# Crossover from localised to mobile adsorption in a cosine corrugation

## Premises and conventions

A molecule of mass $m$ moves parallel to a rigid surface with a square lattice of period $a$. The lateral potential energy is

$$V(x,y)=\frac{V_b}{2}\left[2-\cos\frac{2\pi x}{a}-\cos\frac{2\pi y}{a}\right],\qquad V_b>0. \tag{1}$$

Each cell has one minimum, at $x=y=0$, where $V=0$. The saddle point between neighbouring minima lies at $(a/2,0)$ or an equivalent point. There $V=V_b$, so $V_b$ is the classical diffusion barrier. The average of $V$ over a cell is also $V_b$, since both cosines average to zero.

The derivation uses four further premises.

1. Lateral motion is classical and in thermal equilibrium at temperature $T$.
2. Motion normal to the surface and internal motion are independent of $x$, $y$ and the lateral momenta. Their joint partition function is $q_\perp(T)$.
3. Adsorbed molecules do not interact, and the mean number per cell, $\theta$, is much smaller than one.
4. The gas above the surface is ideal.

The reduced barrier is

$$u=\frac{V_b}{2k_BT}. \tag{2}$$

The modified Bessel functions of integer order $n$ are defined by

$$I_n(u)=\frac1\pi\int_0^\pi e^{u\cos\varphi}\cos(n\varphi)\,d\varphi. \tag{3}$$

## Partition function and configuration area

The lateral partition function of one molecule in one cell is the phase-space integral

$$q_\parallel=\frac1{h^2}\int dp_x\,dp_y\,e^{-(p_x^2+p_y^2)/(2mk_BT)}\int_{\text{cell}}dx\,dy\,e^{-V/(k_BT)}.$$

The two momentum integrals are Gaussian, and their product is $2\pi mk_BT$. Hence

$$q_\parallel=\frac{A_c}{\Lambda^2},\qquad \Lambda=\frac{h}{\sqrt{2\pi mk_BT}},\qquad A_c=\int_{\text{cell}}e^{-V/(k_BT)}\,dx\,dy. \tag{4}$$

The quantity $A_c$ is the configuration area per cell. It is the area of a flat cell, at the energy of the minimum, that would give the same partition function.

Because $V$ is a sum of a function of $x$ and the same function of $y$, the integral factorises. With $\varphi=2\pi x/a$, each factor is

$$\int_0^a e^{-u[1-\cos(2\pi x/a)]}dx=\frac{a}{2\pi}\int_0^{2\pi}e^{-u(1-\cos\varphi)}d\varphi=a\,e^{-u}I_0(u).$$

The last step uses the symmetry of the cosine about $\varphi=\pi$ and definition (3). Therefore

$$\boxed{A_c=a^2J(u)^2,\qquad J(u)=e^{-u}I_0(u).} \tag{5}$$

Differentiating (3) under the integral gives $I_0'=I_1$, so $J'=e^{-u}(I_1-I_0)$. This is negative, because $\cos\varphi<1$ except at an endpoint of the integration. The area thus grows steadily as the temperature rises at fixed $V_b$.

## Mobile limit

For small $u$, expanding the exponential in (3) gives $I_0=1+u^2/4+O(u^4)$. Multiplication by $e^{-u}$ and squaring yield

$$\frac{A_c}{a^2}=1-2u+\frac52u^2+O(u^3)=1-\frac{V_b}{k_BT}+\frac58\left(\frac{V_b}{k_BT}\right)^2+\dots \tag{6}$$

As $u\to0$ the whole cell is accessible with equal weight, and $q_\parallel\to a^2/\Lambda^2$. This is the partition function of a two-dimensional ideal-gas molecule on the area $a^2$.

## Localised limit

For large $u$, write $1-\cos\varphi=2\sin^2(\varphi/2)$ and substitute $t=\sqrt{2u}\,\sin(\varphi/2)$. Then $u(1-\cos\varphi)=t^2$, and

$$J(u)=\frac{2}{\pi\sqrt{2u}}\int_0^{\sqrt{2u}}\frac{e^{-t^2}}{\sqrt{1-t^2/(2u)}}\,dt. \tag{7}$$

Split the integral at $t=\sqrt u$. On the upper part $e^{-t^2}\le e^{-u}$, and the remaining integral is elementary, so this part is at most

$$e^{-u}\int_{\sqrt u}^{\sqrt{2u}}\frac{dt}{\sqrt{1-t^2/(2u)}}=\frac{\pi}{4}\sqrt{2u}\,e^{-u}.$$

It vanishes faster than any power of $1/u$.

On the lower part put $s=t^2/(2u)\le1/2$. The binomial series is

$$\frac1{\sqrt{1-s}}=1+\frac s2+r(s),\qquad 0\le r(s)\le\frac38\,\frac{s^2}{1-s}\le\frac34s^2.$$

The bound holds because the binomial coefficients are positive and decrease from $3/8$ after the linear term. The remainder contributes a term of order $u^{-2}$ to the integral. In the first two terms the upper limit may be moved from $\sqrt u$ to infinity, at the cost of an exponentially small error. With

$$\int_0^\infty e^{-t^2}dt=\frac{\sqrt\pi}{2},\qquad \int_0^\infty t^2e^{-t^2}dt=\frac{\sqrt\pi}{4},$$

equation (7) becomes

$$J(u)=\frac1{\sqrt{2\pi u}}\left[1+\frac1{8u}+O(u^{-2})\right].$$

Squaring and inserting (2) gives

$$\frac{A_c}{a^2}=\frac{1}{2\pi u}\left[1+\frac1{4u}+O(u^{-2})\right]=\frac{k_BT}{\pi V_b}\left[1+\frac{k_BT}{2V_b}+\dots\right]. \tag{8}$$

The leading term describes a harmonic oscillator in each direction. Near a minimum, (1) reads $V\simeq\tfrac12\kappa(x^2+y^2)$ with $\kappa=2\pi^2V_b/a^2$. The frequency is therefore

$$\nu=\frac1{2\pi}\sqrt{\frac{\kappa}{m}}=\frac1a\sqrt{\frac{V_b}{2m}}. \tag{9}$$

Inserting the leading term of (8) into (4) gives

$$q_\parallel\to\frac{a^2k_BT}{\pi V_b}\,\frac{2\pi mk_BT}{h^2}=\frac{2ma^2(k_BT)^2}{h^2V_b}=\left(\frac{k_BT}{h\nu}\right)^2,$$

which is the classical partition function of two oscillators of frequency $\nu$.

## Position and shape of the crossover

The leading forms of the two limits, $a^2$ and $a^2k_BT/(\pi V_b)$, are equal at the temperature $T_\times$ defined by

$$k_BT_\times=\pi V_b,\qquad u_\times=\frac1{2\pi}. \tag{10}$$

At this point (5) gives $A_c/a^2=$ 0.737, whereas both leading forms give 1.

The configuration area $A_c/a^2$ is plotted against $k_BT/V_b$, the only parameter on which it depends, together with the leading forms of the two limits. The full result follows the localised form at low temperature, passes below the intersection of the two forms at $T_\times$, and approaches the mobile form from below at high temperature.

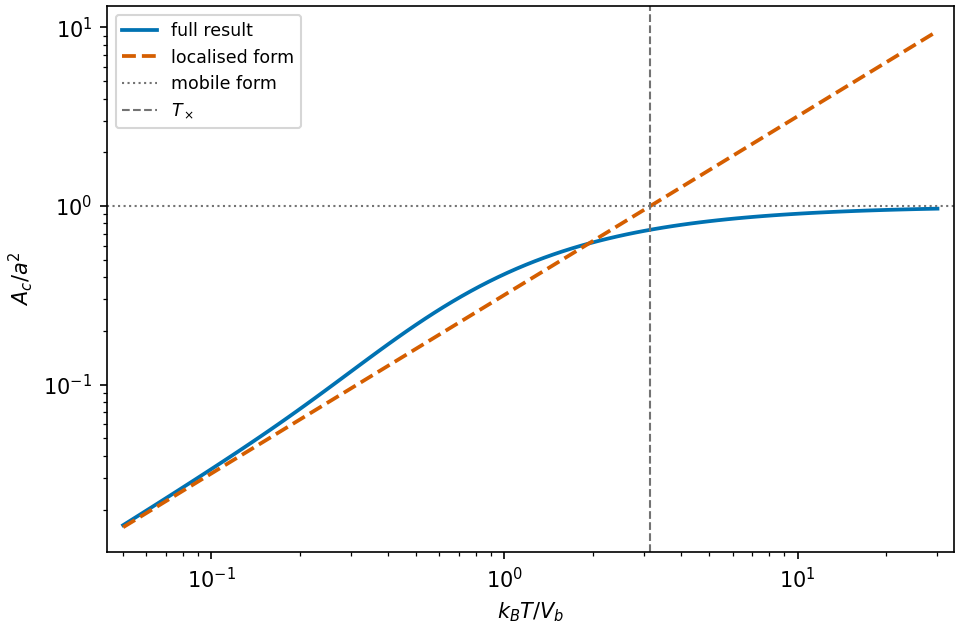

The temperature exponent of the area describes the shape of the crossover. Since $u\propto1/T$,

$$\gamma\equiv\frac{d\ln A_c}{d\ln T}=-u\frac{d\ln A_c}{du}=2u\left[1-\frac{I_1(u)}{I_0(u)}\right]. \tag{11}$$

Differentiating the integral for $A_c$ in (4) with respect to $T$ also gives $\gamma=\langle V\rangle/(k_BT)$, where the brackets denote the Boltzmann average over a cell. Hence

$$\langle V\rangle=V_b\left[1-\frac{I_1(u)}{I_0(u)}\right]. \tag{12}$$

For $u\to0$, $I_1/I_0\to0$, so $\langle V\rangle\to V_b$ and $\gamma\to0$.

For large $u$, the substitution used in (7) gives $\gamma=2\langle t^2\rangle$, with the integrand of (7) as weight. The same split and expansion, together with $\int_0^\infty t^4e^{-t^2}dt=3\sqrt\pi/8$, yield

$$\gamma=\frac{1+3/(8u)+O(u^{-2})}{1+1/(8u)+O(u^{-2})}=1+\frac1{4u}+O(u^{-2}). \tag{13}$$

The localised limit therefore has $\langle V\rangle\to k_BT$, as equipartition requires for two harmonic coordinates. The exponent approaches 1 from above on cooling and tends to 0 on heating. Being continuous, it has a maximum greater than 1 at a finite temperature.

## Consequence for the adsorption isotherm

Let $-E_0$ be the energy of an adsorbed molecule at a lateral minimum, relative to a gas molecule at rest. The partition function per cell is then $q=q_\perp e^{E_0/(k_BT)}A_c/\Lambda^2$. For $\mathcal M$ cells and activity $\lambda=e^{\mu/(k_BT)}$, where $\mu$ is the chemical potential, independent molecules have the grand partition function

$$\Xi=\sum_{N=0}^{\infty}\frac{(\lambda\mathcal Mq)^N}{N!}=e^{\lambda\mathcal Mq}.$$

The mean number of molecules is $\lambda\,\partial\ln\Xi/\partial\lambda=\lambda\mathcal Mq$, so $\theta=\lambda q$.

An ideal gas at pressure $p$, with internal partition function $q_{\rm int}$, has $\lambda=p\Lambda^3/(k_BTq_{\rm int})$. Equality of the chemical potentials gives the Henry isotherm

$$\theta=p\,\frac{\Lambda A_c}{k_BT}\,\frac{q_\perp}{q_{\rm int}}\,e^{E_0/(k_BT)}. \tag{14}$$

At fixed $p$, $T$, $E_0$ and $q_\perp/q_{\rm int}$, the coverage is proportional to $A_c$. Replacing $A_c$ by either leading form changes the predicted coverage by the ratio of the areas.

The energy reference matters in this comparison. A flat surface at the minimum energy has area $a^2$. A flat surface at the cell-averaged energy $V_b$ has the effective area $a^2e^{-2u}$. Since $I_0(u)>1$ for $u>0$, and $J$ decreases from 1,

$$e^{-2u}<\frac{A_c}{a^2}<1. \tag{15}$$

The isosteric heat, defined by $q_{\rm st}=k_BT^2(\partial\ln p/\partial T)_\theta$, follows from (14) with $\Lambda\propto T^{-1/2}$:

$$q_{\rm st}=E_0+\frac32k_BT-\langle V\rangle-k_BT^2\frac{d}{dT}\ln\frac{q_\perp}{q_{\rm int}}. \tag{16}$$

Relative to a flat surface at the minimum energy, with the same $E_0$ and $q_\perp$, the lateral corrugation lowers the isosteric heat by $\langle V\rangle$. This reduction is $k_BT$ in the localised limit and $V_b$ in the mobile limit.

## Numerical illustration: a model of CO on Cu(100)

Take a molecule with the mass of CO, $m=$ 28.01 amu, at $T=$ 300 K. The square surface lattice of Cu(100) is represented by (1), with an assumed period $a=$ 0.25 nm and an assumed barrier $V_b=$ 0.1 eV. The results below belong to this model.

Equation (2) gives $u=$ 1.93, and (5) gives $A_c=$ 0.00619 nm². The thermal wavelength is $\Lambda=$ 0.0190 nm. The table compares the full classical result with the leading forms of the two limits.

| Quantity | Full result | Localised form | Mobile form |
|---|---|---|---|
| $A_c/a^2$ | 0.0991 | 0.0823 | 1 |
| $q_\parallel$ | 17.1 | 14.2 | 172 |
| $\gamma$ | 1.21 | 1 | 0 |

By (14), the localised form predicts 0.830 times the coverage of the full result. The mobile form, with its energy at the minimum, predicts 10.1 times that coverage. Including the first correction in (8) raises the localised estimate of $A_c/a^2$ to 0.0929, which lies between the leading form and the full result. A flat surface at the cell-averaged energy would instead give $e^{-2u}=$ 0.0209, below the full result as (15) requires.

The mean corrugation energy from (12) is $\langle V\rangle=$ 31.3 meV, compared with $k_BT=$ 25.9 meV. The model is thus on the localised side of the crossover defined by (10), with $T/T_\times=$ 0.0823, and its exponent $\gamma$ exceeds the harmonic value of 1.